\section*{Equivalent aspect ratio from perimeter and cross-section}

A uniform feature of depth $L$, perimeter $p$ and open area $A$, closed at its bottom, fills with adsorbed precursor like a round hole of aspect ratio
\begin{equation}
a=\frac14\,\frac{Lp}{A}.
\label{eq:a}
\end{equation}
This page derives the statement from a diffusion--reaction model with the hydraulic-diameter closure. It then shows that a long trench of width $w$ has $a=L/(2w)$ and that, in the deep limit, it needs one quarter of the exposure of a round hole with the same depth-to-width ratio.

\subsection*{Premises and conventions}

The coordinate $x$ is the height above the bottom, so the bottom lies at $x=0$ and the mouth at $x=L$. The perimeter and the open area are the same at every height and stay constant during the dose. The model has five premises.

\begin{enumerate}
\item \textbf{Gas.} Precursor molecules of mass $m$ at temperature $T$ collide with the walls and not with each other. Their density $n(x,t)$ is uniform over each cross-section. The number striking a surface per area and time is $n\bar v/4$, with mean speed $\bar v=\sqrt{8k_BT/(\pi m)}$.
\item \textbf{Transport closure.} The net downward flux is
\begin{equation}
J=D\,\frac{\partial n}{\partial x},\qquad D=\frac{\bar v\,d_h}{3},\qquad d_h=\frac{4}{p}\,A.
\label{eq:closure}
\end{equation}
For a round hole of diameter $d$ the hydraulic diameter is $d_h=d$, and $D$ is the Knudsen diffusivity of a long tube with diffusely scattering walls. For any other cross-section, equation \eqref{eq:closure} is an assumption of the model.
\item \textbf{Surface.} A saturated surface holds $K$ adsorbed molecules per area. The coverage $\theta$ starts at zero and grows by irreversible Langmuir adsorption,
\begin{equation}
K\frac{\partial\theta}{\partial t}=s\,\frac{n\bar v}{4}\,(1-\theta),
\label{eq:langmuir}
\end{equation}
with a constant initial sticking probability $s$, where $0<s\le 1$. Walls and bottom share the same $K$ and $s$.
\item \textbf{Quasi-steady gas.} The change of the gas content of the feature is dropped from the molecular balance, so the net inflow into a slice equals the uptake by its wall.
\item \textbf{Mouth.} The reservoir has constant density $n_0$. It sends the flux $n_0\bar v/4$ into the mouth, and the feature returns the flux $n(L,t)\bar v/4$.
\end{enumerate}

\subsection*{Molecular balances}

Consider the slice between $x$ and $x+dx$. Molecules enter through its top at the rate $AJ(x+dx)$ and leave through its bottom at the rate $AJ(x)$. The difference is adsorbed on the wall area $p\,dx$, which gives
\begin{equation}
D\,\frac{\partial^2 n}{\partial x^2}=\frac{p}{A}\,K\,\frac{\partial\theta}{\partial t}.
\label{eq:wall}
\end{equation}
At the bottom, the arriving flux is adsorbed on the bottom surface. At the mouth, the difference of the two opposing fluxes is the net flux. Hence
\begin{equation}
D\,\frac{\partial n}{\partial x}\bigg|_{x=0}=K\,\frac{\partial\theta}{\partial t}\bigg|_{x=0},
\qquad
\frac{\bar v}{4}\bigl[n_0-n(L,t)\bigr]=D\,\frac{\partial n}{\partial x}\bigg|_{x=L}.
\label{eq:ends}
\end{equation}

\subsection*{Integration over the dose}

Define the local exposure as the number of molecules that have struck a unit area up to time $t$, divided by $K$. The reservoir exposure $E_0$ is the same quantity for a surface facing the reservoir:
\begin{equation}
E(x,t)=\frac1K\int_0^t \frac{n(x,t')\,\bar v}{4}\,dt',
\qquad
E_0(t)=\frac{n_0\bar v}{4}\,\frac{t}{K}.
\label{eq:E}
\end{equation}
Equation \eqref{eq:langmuir} reads $\partial\theta/\partial t=s(1-\theta)\,\partial E/\partial t$. With $\theta=0$ at $E=0$, its solution is
\begin{equation}
\theta=1-e^{-sE}.
\label{eq:theta}
\end{equation}

Now integrate the balances from $0$ to $t$. By equations \eqref{eq:closure} and \eqref{eq:E},
\begin{equation}
D\int_0^t n\,dt'=\frac{\bar v d_h}{3}\,\frac{4}{\bar v}\,KE=\frac{4}{3}\,d_hK E .
\end{equation}
The mean speed has cancelled. Since $p/A=4/d_h$, equation \eqref{eq:wall} becomes $\partial^2E/\partial x^2=3\theta/d_h^2$. Equation \eqref{eq:ends} becomes $\tfrac43 d_h\,\partial E/\partial x=\theta$ at the bottom and $E_0-E=\tfrac43 d_h\,\partial E/\partial x$ at the mouth.

Measure height in units of the depth, $\eta=x/L$, and let a prime denote $\partial/\partial\eta$ at fixed time. The ratio $L/d_h$ is the $a$ of equation \eqref{eq:a}. The complete problem is then
\begin{equation}
E''=3a^2\theta,\qquad
E'(0)=\frac{3a}{4}\,\theta(0),\qquad
E_0=E(1)+\frac{4}{3a}\,E'(1),
\label{eq:bvp}
\end{equation}
with $\theta=1-e^{-sE}$.

\subsection*{Why the feature is equivalent to a hole}

The quantities $L$, $p$ and $A$ enter equation \eqref{eq:bvp} through $a$ alone. It remains to show that $a$, $s$ and $E_0$ fix the solution.

Choose a bottom exposure $E_b=E(0)$. The first two relations in equation \eqref{eq:bvp} then determine $E(\eta)$ by integration upward, and the third gives $E_0$. Compare two solutions with different $E_b$. The one with the larger $E_b$ starts with the larger value and, because $\theta$ increases with $E$, with the larger slope. Their difference has a positive second derivative as long as it is positive, so both the difference and its slope stay positive up to the mouth. Therefore $E_0$ increases strictly with $E_b$. It also varies continuously from zero without an upper bound, so each $E_0$ belongs to one $E_b$ and one profile.

A round hole of diameter $d$ has $p=\pi d$ and $A=\pi d^2/4$, hence $a=L/d$. Two features with equal $a$, $s$ and $E_0$ thus have the same coverage at the same relative height, whatever their cross-sections. This proves the equivalence for every sticking probability allowed by the premises.

\subsection*{Exposure needed to coat the bottom}

Let the dose end when the bottom coverage reaches $1-\varepsilon$, with $0<\varepsilon<1$. Equation \eqref{eq:theta} gives the bottom exposure at that moment,
\begin{equation}
E_b=\frac1s\ln\frac1\varepsilon .
\label{eq:Eb}
\end{equation}
The reservoir must supply more than this. To find the excess, integrate equation \eqref{eq:bvp} once,
\begin{equation}
E'(\eta)=\frac{3a}{4}\,\theta(0)+3a^2\int_0^{\eta}\theta(\eta')\,d\eta',
\label{eq:slope}
\end{equation}
and a second time from bottom to mouth. Exchanging the order of the double integral gives
\begin{equation}
E(1)-E_b=\frac{3a}{4}\,\theta(0)+3a^2\int_0^1(1-\eta)\,\theta\,d\eta .
\end{equation}
The mouth condition, with $E'(1)$ from equation \eqref{eq:slope}, adds
\begin{equation}
E_0-E(1)=\theta(0)+4a\int_0^1\theta\,d\eta .
\end{equation}
The sum is
\begin{equation}
E_0-E_b=\Bigl(1+\frac{3a}{4}\Bigr)\theta(0)+\int_0^1\bigl[4a+3a^2(1-\eta)\bigr]\theta\,d\eta .
\label{eq:lag}
\end{equation}

All weights in equation \eqref{eq:lag} are positive. Replacing $\theta$ by its upper bound 1 turns the right-hand side into
\begin{equation}
G(a)=1+\frac{3a}{4}+4a+\frac{3a^2}{2}=1+\frac{19}{4}a+\frac32a^2 .
\label{eq:G}
\end{equation}
A lower bound follows from equation \eqref{eq:slope}. It shows $E'\ge0$, so the bottom has the lowest coverage and $\theta\ge1-\varepsilon$ everywhere. The required reservoir exposure therefore obeys
\begin{equation}
(1-\varepsilon)\,G(a)+\frac1s\ln\frac1\varepsilon\;\le\;E_0\;\le\;G(a)+\frac1s\ln\frac1\varepsilon .
\label{eq:bounds}
\end{equation}
The term $G(a)$ accounts for transport and uptake inside the feature. The logarithm is the exposure that a surface facing the reservoir needs for the same final coverage.

\subsection*{Deep limit}

Let $a\to\infty$ at fixed $s$ and $\varepsilon$. The bounds in equation \eqref{eq:bounds} leave a relative gap of order $\varepsilon$, which a closer estimate removes. Insert $\theta\ge1-\varepsilon$ into equation \eqref{eq:slope}, drop the positive first term and integrate from the bottom to $\eta$:
\begin{equation}
E(\eta)-E_b\ge\frac32(1-\varepsilon)a^2\eta^2 .
\end{equation}
Because $e^{-sE_b}=\varepsilon$, the uncovered fraction satisfies
\begin{equation}
1-\theta(\eta)\le\varepsilon\,e^{-g a^2\eta^2},\qquad g=\frac32\,s(1-\varepsilon).
\end{equation}
Subtract equation \eqref{eq:lag} from $G(a)$. The weight in the integral is at most $4a+3a^2$, and extending the Gaussian integral to infinity gives $\int_0^\infty e^{-ga^2\eta^2}d\eta=\sqrt{\pi/g}\,/(2a)$. Thus
\begin{equation}
0\le G(a)-(E_0-E_b)\le
\varepsilon\left[1+\frac{3a}{4}+\Bigl(2+\frac{3a}{2}\Bigr)\sqrt{\frac{\pi}{g}}\right].
\label{eq:gap}
\end{equation}
The right-hand side grows linearly with $a$, while $G(a)$ grows quadratically. The exposure $E_b$ does not depend on $a$. Dividing by $a^2$ and taking the limit gives
\begin{equation}
\lim_{a\to\infty}\frac{E_0}{a^2}=\frac32
\label{eq:deep}
\end{equation}
for every fixed $s$ and $\varepsilon$.

\subsection*{Long trench and round hole}

A trench of width $w$ and length $\ell$ has $p=2(w+\ell)$ and $A=w\ell$. Equation \eqref{eq:a} gives
\begin{equation}
a=\frac{L}{2w}\Bigl(1+\frac{w}{\ell}\Bigr)\;\longrightarrow\;\frac{L}{2w}
\qquad(\ell/w\to\infty).
\label{eq:trench}
\end{equation}
The long trench is therefore equivalent to a round hole of the same depth and of diameter $2w$.

Now compare the trench with a round hole whose diameter equals the trench width. Both have the depth-to-width ratio $r=L/w$. The trench has $a=r/2$ and the hole has $a=r$. With the same precursor, temperature, surface and target coverage, equation \eqref{eq:deep} gives
\begin{equation}
\lim_{r\to\infty}\frac{E_0^{\mathrm{trench}}}{E_0^{\mathrm{hole}}}
=\frac{\tfrac32(r/2)^2}{\tfrac32r^2}=\frac14 .
\label{eq:quarter}
\end{equation}

The quarter is a product of two halves. The wall area per open area is $pL/A=4a$, which is $2r$ for the trench and $4r$ for the hole, so the trench has half as much wall to coat per unit of opening. Its hydraulic diameter is $2w$ instead of $w$, so its diffusivity is twice as large and the same flux needs half the density difference.

At finite depth the transport terms have a larger ratio, because
\begin{equation}
G(r/2)=\frac{G(r)+3+\frac{19}{4}r}{4}>\frac{G(r)}{4}
\quad\Longrightarrow\quad
\frac{G(r/2)}{G(r)}>\frac14 .
\label{eq:finite}
\end{equation}

\subsection*{Conversion to pressure and time}

Let $P_0$ be the partial pressure of the precursor in the reservoir. The ideal-gas law $n_0=P_0/(k_BT)$ gives $n_0\bar v/4=P_0/\sqrt{2\pi mk_BT}$. Equation \eqref{eq:E} then yields the exposure as pressure times time,
\begin{equation}
P_0t=K\sqrt{2\pi mk_BT}\;E_0 .
\label{eq:Pt}
\end{equation}
The prefactor is the same for trench and hole, so the ratio in equation \eqref{eq:quarter} also holds for $P_0t$.

\subsection*{Numerical illustration: an isolation trench}

A long isolation trench is 20 nm wide and 400 nm deep. The comparison hole is 20 nm in diameter and equally deep. The dose is given at 500 K and ends at an uncovered bottom fraction $\varepsilon=$ 0.01. The model precursor has an assumed mass of 100 amu, an assumed sticking probability $s=$ 0.1 and an assumed saturation uptake $K$ of 4 molecules per nm$^2$.

Equation \eqref{eq:trench} gives $a=$ 10 for the trench, which makes it equivalent to a round hole 40 nm in diameter. The comparison hole has $a=$ 20. The logarithmic term of equation \eqref{eq:bounds} is 46.1 for both. Equations \eqref{eq:G}, \eqref{eq:bounds} and \eqref{eq:Pt} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Trench & Round hole \\
\hline
$a$ & 10 & 20 \\
$G(a)$ & 198.5 & 696.0 \\
Lower bound on $E_0$ & 242.6 & 735.1 \\
Upper bound on $E_0$ & 244.6 & 742.1 \\
Lower bound on $P_0t$ (Pa\,s) & 0.0823 & 0.250 \\
Upper bound on $P_0t$ (Pa\,s) & 0.0830 & 0.252 \\
\hline
\end{tabular}
\end{center}

A reservoir exposure of 0.0830 Pa\,s is thus sufficient for the model trench. The transport terms have the ratio $G(r/2)/G(r)=$ 0.285. Dividing opposite bounds shows that the ratio of the full exposures lies between 0.327 and 0.333. Both ratios exceed the deep-limit value $1/4$: the constant and linear terms of $G$ raise the first, and the logarithmic term, equal for both features, contributes to the second.

The plot below shows the transport ratio $G(r/2)/G(r)$ and, for three sticking probabilities at $\varepsilon=$ 0.01, the trench-to-hole ratio of the upper bounds on $E_0$ against $r=L/w$. By equation \eqref{eq:bounds}, the latter agrees with the ratio of the required exposures to within about 1.0%. All curves fall towards $1/4$, but the smaller $s$ is, the deeper the features must be before the trench gains its full advantage.

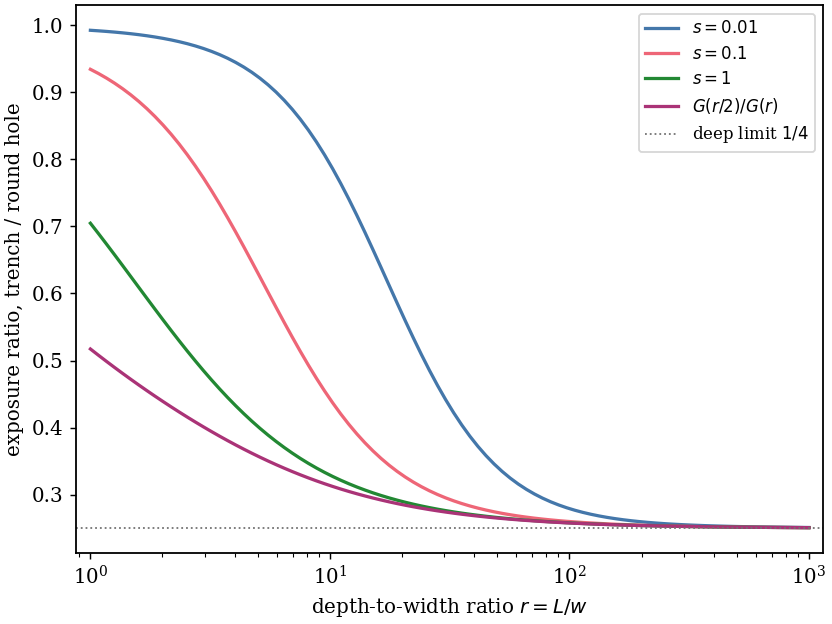

